\section*{The density tail of an $N$-electron atom: limits and scaling}

Far from the nucleus, the spherically averaged density of a bound atom or ion falls as $\rho\propto r^{2\beta}e^{-2\kappa r}$. The lowest electron removal energy fixes $\kappa$, and the charge left behind then fixes $\beta$.

\subsection*{Premises and the tail equation}

We use Hartree atomic units and the nonrelativistic Coulomb Hamiltonian with a fixed point nucleus of charge $Z$. The $N$-electron state $\Psi$ has energy $E$. The system with one electron removed, called the core, has eigenstates $\Phi_n$ with energies $E_n$, and the removal energies are $I_n=E_n-E$. There are four premises:
\begin{enumerate}
\item The smallest removal energy, $I=I_0$, is positive.
\item The lowest core level has definite parity and is separated from the others by a gap.
\item $\Psi$ has a nonzero amplitude on that level.
\item Multipole expansions and sums over core states may be treated term by term as $r\to\infty$.
\end{enumerate}

Define the Dyson orbitals $g_n=\sqrt N\,\langle\Phi_n|\Psi\rangle$, integrating over $N-1$ electrons. Completeness gives $\rho=\sum_n|g_n|^2$, with spin summed and the continuum included. Projecting the Schr\"odinger equation on $\Phi_n$ gives
\begin{equation}
\Bigl(-\tfrac12\nabla^2-\frac Zr+I_n\Bigr)g_n+\sum_{n'}W_{nn'}\,g_{n'}=0,
\qquad
W_{nn'}=\Bigl\langle\Phi_n\Bigm|\sum_{j=1}^{N-1}\frac1{|\mathbf r-\mathbf r_j|}\Bigm|\Phi_{n'}\Bigr\rangle .
\end{equation}
The monopole part of $W$ is $(N-1)\delta_{nn'}/r$, so the distant electron sees the charge
\begin{equation}
Q=Z-N+1 .
\end{equation}
Within the lowest level the odd multipoles vanish by parity, and the next term is a quadrupole potential $C_3/r^3$.

A higher channel has a free solution, which decays faster than $g_0$ because $I_n>I$, and a part driven by $g_0$. On the driven part $-\tfrac12\nabla^2$ acts as $-I$ to leading order, so
\begin{equation}
g_n\simeq-\frac{W_{n0}\,g_0}{I_n-I},
\end{equation}
summed over the states of the lowest level. The dipole part of $W_{n0}$ falls as $r^{-2}$, so these channels add a relative $O(r^{-4})$ to the density. Fed back into the equation for $g_0$, they give a potential $C_4/r^4$ with $C_4=-\alpha/2$, which defines the effective polarisability $\alpha$ of the core in that channel.

Write $g_0=R(r)Y_{lm}$ and $u=rR$. Keeping the potential through $r^{-4}$,
\begin{equation}\label{eq:radial}
u''=\Bigl[\kappa^2-\frac{2Q}r+\frac{l(l+1)}{r^2}+\frac{2C_3}{r^3}+\frac{2C_4}{r^4}\Bigr]u,
\qquad \kappa=\sqrt{2I}.
\end{equation}
If several partial waves share the lowest level, $C_3$ and $C_4$ become matrices between them.

\subsection*{Dimensional analysis and the decay law}

With units restored, the decay length is $1/\kappa=\hbar/\sqrt{2m_eI}$. Measuring $r$ in this unit leaves, besides $l$, the dimensionless quantities
\begin{equation}
x=\kappa r,\qquad \nu=\frac Q\kappa,\qquad c_3=C_3\kappa,\qquad c_4=C_4\kappa^2 .
\end{equation}
As $I\to0$ at fixed core, $\nu$ grows as $I^{-1/2}$ if $Q>0$, while $c_3$ and $c_4$ shrink as $I^{1/2}$ and $I$.

Insert $u\propto x^\mu e^{-x}\sum_k f_kx^{-k}$ into Eq.~\eqref{eq:radial}, with $f_0=1$ and $f_k=0$ for $k<0$. The terms of relative order $1/x$ require $\mu=\nu$, and the higher orders give
\begin{equation}\label{eq:rec}
2k\,f_k=\bigl[l(l+1)-(\nu-k+1)(\nu-k)\bigr]f_{k-1}+2c_3f_{k-2}+2c_4f_{k-3}.
\end{equation}
Hence, with an amplitude $A$ that the linear equation leaves free,
\begin{equation}\label{eq:law}
R=A\,r^\beta e^{-\kappa r}\Bigl[1+\frac{l(l+1)-\nu(\nu-1)}{2\kappa r}+O(r^{-2})\Bigr],
\qquad \beta=\frac{Z-N+1}\kappa-1 .
\end{equation}
Neither $\kappa$ nor $\beta$ depends on $l$, $C_3$ or $C_4$. All partial waves of the lowest level therefore share one leading form, and $\rho\propto r^{2\beta}e^{-2\kappa r}$.

\subsection*{The Coulomb parameter $\nu$}

Set $c_3=c_4=0$. For small $\nu$ at fixed $x$,
\begin{equation}
x^\nu=1+\nu\ln x+O(\nu^2),\qquad f_1=\tfrac12l(l+1)+\tfrac12\nu+O(\nu^2).
\end{equation}
The Coulomb factor grows to $e$ at $x=e^{1/\nu}$, so the limits $\nu\to0$ and $x\to\infty$ do not commute. At $\nu=1$ the exponent $\beta$ changes sign.

For large $\nu$ at fixed $l$, the outer turning point and the first coefficient are
\begin{equation}
x_t=\nu+\sqrt{\nu^2-l(l+1)}=2\nu-\frac{l(l+1)}{2\nu}+\dots,
\qquad f_1=-\frac{\nu^2}2\Bigl(1-\frac1\nu+\dots\Bigr).
\end{equation}
The first correction in Eq.~\eqref{eq:law} is small when $x\gg\nu^2/2$. Three lengths then separate: the decay length $1/\kappa\propto I^{-1/2}$, the turning radius $Q/I$, and the onset radius $Q^2/(2\kappa^3)\propto I^{-3/2}$. The last two cross at $\nu=4$. For $\nu\gg4$ and $\nu\gg l$, the interval $2\nu<x\ll\nu^2/2$ is classically forbidden, but the first correction $f_1/x$ is still large in it.

Large $Z$ does not imply large $\nu$. For two electrons in the ground state, the first-order repulsion energy $5Z/8$ gives $I=Z^2/2-5Z/8+O(1)$. Then $\kappa=Z-5/8+O(1/Z)$, so $\nu\to1$ and $\beta=-3/(8Z)+O(Z^{-2})$.

A singly charged negative ion has $N=Z+1$. Thus $\nu=0$ and $\beta=-1$ for any $I>0$, and the bracket in Eq.~\eqref{eq:law} begins with $1+l(l+1)/(2\kappa r)$. The remaining sections treat this case.

\subsection*{The distance $x$ in a p-wave tail}

For $\nu=c_3=c_4=0$ the recursion \eqref{eq:rec} stops at $k=l$. The force-free p wave is
\begin{equation}\label{eq:pwave}
R=A\,\frac{e^{-\kappa r}}r\Bigl(1+\frac1{\kappa r}\Bigr).
\end{equation}
For $x\gg1$ the density is proportional to $r^{-2}e^{-2\kappa r}(1+2/x+\dots)$. For $x\ll1$, a range that reaches outside the core if $1/\kappa$ is much larger than the core radius,
\begin{equation}
R=\frac A{\kappa r^2}\Bigl(1-\frac{x^2}2+\frac{x^3}3+\dots\Bigr),
\end{equation}
and the density falls as $r^{-4}$. The two terms of Eq.~\eqref{eq:pwave} are equal at the crossover $x=1$.

The logarithmic slope of this tail defines a local decay constant,
\begin{equation}\label{eq:slope}
\kappa_{\rm loc}=-\frac12\frac{d\ln\rho}{dr}=\kappa\Bigl[1+\frac{x+2}{x(x+1)}\Bigr].
\end{equation}
It exceeds $\kappa$ at every finite radius, so reading $\kappa_{\rm loc}^2/2$ as the removal energy overestimates $I$. The relative excess of the slope drops to $\epsilon$ at
\begin{equation}\label{eq:xeps}
x_\epsilon=\frac{1-\epsilon+\sqrt{(1-\epsilon)^2+8\epsilon}}{2\epsilon}=\frac1\epsilon+1+O(\epsilon).
\end{equation}

\subsection*{The multipole parameters $c_3$ and $c_4$}

Model a halide ion as a $p^5$ shell outside closed shells, coupled with the outer electron to $^1S$. The $p^5$ shell has an assumed mean-square radius $s^2$. The coupling selects $l=1$. The six channels, labelled by the spin orbital of the hole, share one radial function, so that $\rho=6R^2/(4\pi)$ in the tail.

The core is a spherical charge plus a hole. The hole acts on $g_m=RY_{1m}$ as $-\sum_{m'}\langle m'|v|m\rangle g_{m'}$, where $v=1/|\mathbf r-\mathbf r'|$ and the matrix element is taken between core orbitals. The quadrupole part of $v$ is $r'^2P_2(\cos\theta)/r^3$, with $\theta$ the angle between $\mathbf r$ and $\mathbf r'$. By the addition theorem, the sum over $m'$ supplies $3P_1(\cos\theta)/(4\pi)$. In $P_1P_2=\tfrac25P_1+\tfrac35P_3$ the $P_3$ term integrates to zero against $Y_{1m}$, which leaves
\begin{equation}
C_3=-\tfrac25s^2 .
\end{equation}

For $l=1$ and $\nu=0$, Eq.~\eqref{eq:rec} gives $f_1=1$, $f_2=c_3/2$ and $f_3=c_4/3$; the two quadrupole contributions to $f_3$ cancel. Therefore
\begin{equation}\label{eq:full}
R=A\,\frac{e^{-\kappa r}}r\Bigl[1+\frac1{\kappa r}-\frac{s^2}{5\kappa r^2}-\frac\alpha{6\kappa r^3}+O(r^{-4})\Bigr].
\end{equation}
All three corrections carry $1/\kappa$, so the radii at which they match in magnitude do not depend on $I$. The centrifugal term equals the quadrupole term at $r_3$ and the polarisation term at $r_4$, and the latter two are equal at $r_{34}$:
\begin{equation}
r_3=\frac{s^2}5,\qquad r_4=\sqrt{\frac\alpha6},\qquad r_{34}=\frac{5\alpha}{6s^2}.
\end{equation}

In the opposite regime, $\kappa r\ll1$, set $\kappa=0$ in Eq.~\eqref{eq:radial} and expand the decaying solution in $1/r$:
\begin{equation}
R\propto\frac1{r^2}\Bigl[1-\frac{s^2}{5r}+\frac{4s^4/25-\alpha}{10\,r^2}+\dots\Bigr].
\end{equation}
In both regimes the displayed multipole terms are small for $r\gg s^2$ and $r\gg\sqrt\alpha$. When $|c_3|$ and $|c_4|$ are small, these lengths lie well inside $1/\kappa$. When either is large, the corresponding length lies outside $1/\kappa$ and the force-free $r^{-4}$ range of the density is absent.

\subsection*{The size parameter $z$ and the amplitude}

To fix $A$ we take a one-electron model: a square well of assumed radius $b$, with no potential outside it and with its depth adjusted to bind a p orbital at energy $-I$. The orbital is normalised to one. It is proportional to the spherical Bessel function $j_1(qr)$ inside and is given by Eq.~\eqref{eq:pwave} outside. With $y=qb$ and $z=\kappa b$, matching the logarithmic derivative of $r^2R$ gives
\begin{equation}\label{eq:match}
\frac{y\,j_0(y)}{j_1(y)}=-\frac{z^2}{1+z}.
\end{equation}
For an orbital with $n_r$ radial nodes, $y$ lies between $(n_r+1)\pi$ and the next zero $y_\infty$ of $j_1$.

The two parts of the norm follow from
\begin{equation}
\int_0^b r^2j_1^2(qr)\,dr=\frac{b^3}2\bigl[j_1^2-j_0j_2\bigr]_y,
\qquad
\int_z^\infty e^{-2x}\Bigl(1+\frac1x\Bigr)^2dx=e^{-2z}\Bigl(\frac12+\frac1z\Bigr).
\end{equation}
Using $j_2=3j_1/y-j_0$ and Eq.~\eqref{eq:match}, the amplitude and the probability outside the well are
\begin{equation}\label{eq:amp}
A^2=\frac{2z^2e^{2z}\,y^2}{b\,(z^2+3z+3)(y^2+z^2)},
\qquad
P_{\rm out}=\frac{(z+2)\,y^2}{(z^2+3z+3)(y^2+z^2)}.
\end{equation}
For weak binding, $z\ll1$,
\begin{equation}\label{eq:weak}
A^2=\tfrac23\kappa^2b\,(1+z+\dots),\qquad P_{\rm out}=\tfrac23\bigl(1-\tfrac12z+\dots\bigr).
\end{equation}
One third of the probability stays inside even as the decay length diverges, because the limiting tail $R\propto r^{-2}$ is normalisable.

For strong binding, $z\gg y_\infty$, expanding Eq.~\eqref{eq:match} about the zero of $j_1$ gives $y=y_\infty(1-1/z+\dots)$, and
\begin{equation}\label{eq:strong}
A^2=\frac{2y_\infty^2e^{2z}}{b\,z^2}\Bigl(1-\frac5z+\dots\Bigr),
\qquad
P_{\rm out}=\frac{y_\infty^2}{z^3}\Bigl(1-\frac3z+\dots\Bigr).
\end{equation}
The crossover between the two regimes extends from $z\sim1$ to $z\sim y_\infty$.

\subsection*{The threshold splitting $\Delta/I$}

Add fine structure to the model by placing the $J=1/2$ level of the core an assumed energy $\Delta$ above the $J=3/2$ level. Give each level an uncoupled tail of the form \eqref{eq:pwave}, with weight $2J+1$. The upper one has amplitude $A'$ and decay constant $\kappa'=\sqrt{2(I+\Delta)}$, so
\begin{equation}
\frac{\rho_{1/2}}{\rho_{3/2}}=\frac12\Bigl(\frac{A'}A\Bigr)^2\Bigl[\frac{1+1/(\kappa'r)}{1+1/(\kappa r)}\Bigr]^2e^{-r/r_{\rm fs}},
\qquad r_{\rm fs}=\frac1{2(\kappa'-\kappa)}.
\end{equation}
The lower threshold takes over for $r\gg r_{\rm fs}$. The limits of this length are
\begin{equation}
r_{\rm fs}\simeq\frac\kappa{2\Delta}\Bigl(1+\frac\Delta{4I}\Bigr)\quad(\Delta\ll I),
\qquad
r_{\rm fs}\simeq\frac1{2\sqrt{2\Delta}}\Bigl(1+\sqrt{\frac I\Delta}\Bigr)\quad(\Delta\gg I).
\end{equation}
It equals the decay length at $\Delta=5I/4$.

\subsection*{Numbers for models of F$^-$ and Cl$^-$}

Both F$^-$ ($Z=9$, $N=10$) and Cl$^-$ ($Z=17$, $N=18$) have $Q=0$. We assume a $2p^6$ outer shell ($n_r=0$) for the first and a $3p^6$ shell ($n_r=1$) for the second, with a common assumed removal energy $I=3.5$~eV. The parameters $b$, $s^2$, $\alpha$ and $\Delta$ are independent assumed round values. All results below belong to these models and are not data on the real ions.

With $a_0$ the Bohr radius, both models have $\kappa=0.507\,a_0^{-1}$, a decay length of $1.97\,a_0$ or 1.04~\AA. At the sample radius $r_0=6\,a_0$ the centrifugal term is 32.9\,\% of the leading term and multiplies the density by 1.77. There Eq.~\eqref{eq:slope} gives $\kappa_{\rm loc}/\kappa=1.41$, an apparent removal energy of 6.96~eV. By Eq.~\eqref{eq:xeps}, the slope excess falls to $\epsilon=0.1$ at $r_\epsilon=x_\epsilon/\kappa=21.4\,a_0$.

How far out must one go before the slope of the density gives $\kappa$? The plot shows the excess $\kappa_{\rm loc}/\kappa-1$ of the force-free p wave, Eq.~\eqref{eq:slope}, which passes from $2/x$ to $1/x$ around $x=1$ and so decays only as a power of the distance. It is still 0.41 at the sample radius, which lies at $x=3.04$ for $I=3.5$~eV, and reaches $\epsilon=0.1$ only at 10.8 decay lengths.

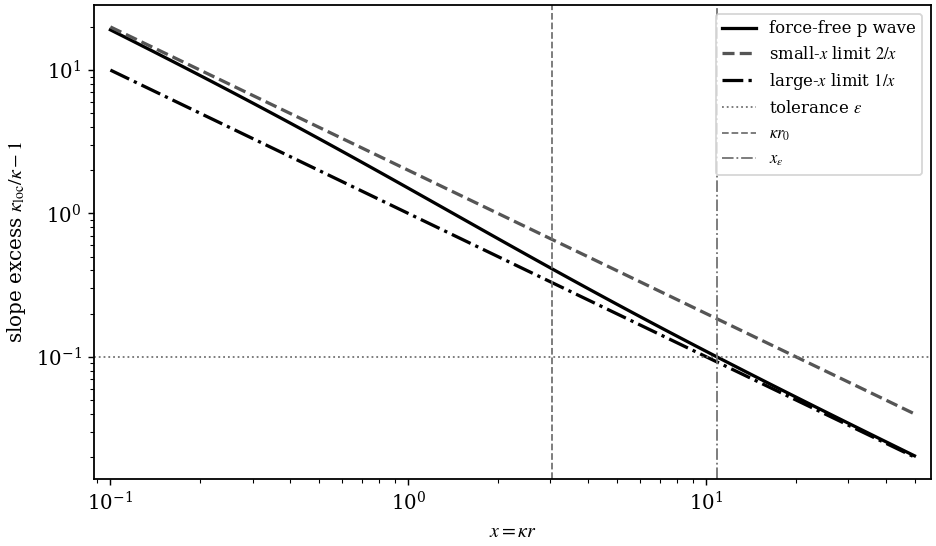

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & F$^-$ model & Cl$^-$ model \\
\hline
$b$ ($a_0$), assumed & 1.5 & 2.5 \\
$s^2$ ($a_0^2$), assumed & 1.5 & 4 \\
$\alpha$ ($a_0^3$), assumed & 4 & 15 \\
$\Delta$ (meV), assumed & 50 & 100 \\
\hline
$r_3$ ($a_0$) & 0.300 & 0.800 \\
$r_4$ ($a_0$) & 0.816 & 1.58 \\
$r_{34}$ ($a_0$) & 2.22 & 3.12 \\
Quadrupole term at $r_0$ (\%) & $-1.64$ & $-4.38$ \\
Polarisation term at $r_0$ (\%) & $-0.609$ & $-2.28$ \\
$z$ & 0.761 & 1.27 \\
$y$ & 3.24 & 6.39 \\
$A$ ($a_0^{-1/2}$) & 0.756 & 1.36 \\
$P_{\rm out}$ & 0.446 & 0.374 \\
$r_{\rm fs}$ ($a_0$) & 139 & 69.5 \\
\hline
\end{tabular}
\end{center}

In both models $r_3$ and $r_4$ are smaller than $b$. The centrifugal term is therefore the largest of the three corrections in Eq.~\eqref{eq:full} throughout $r>b$.

Both models have $z$ of order one, so the amplitude has to be taken from Eq.~\eqref{eq:amp}. The weak-binding form \eqref{eq:weak}, with its first correction, gives 79.3\,\% of $A^2$ for the F$^-$ model and 52.3\,\% for the Cl$^-$ model. In the strong-binding form \eqref{eq:strong}, the correction $5/z$ exceeds one for both.

The fine-structure length exceeds $r_\epsilon$ in both models. At $r_\epsilon$ the factor $e^{-r/r_{\rm fs}}$ is still 0.86 for the F$^-$ model and 0.74 for the Cl$^-$ model. The slope of the lower channel thus comes within the chosen tolerance of $\kappa$ before the upper channel has decayed out of the density.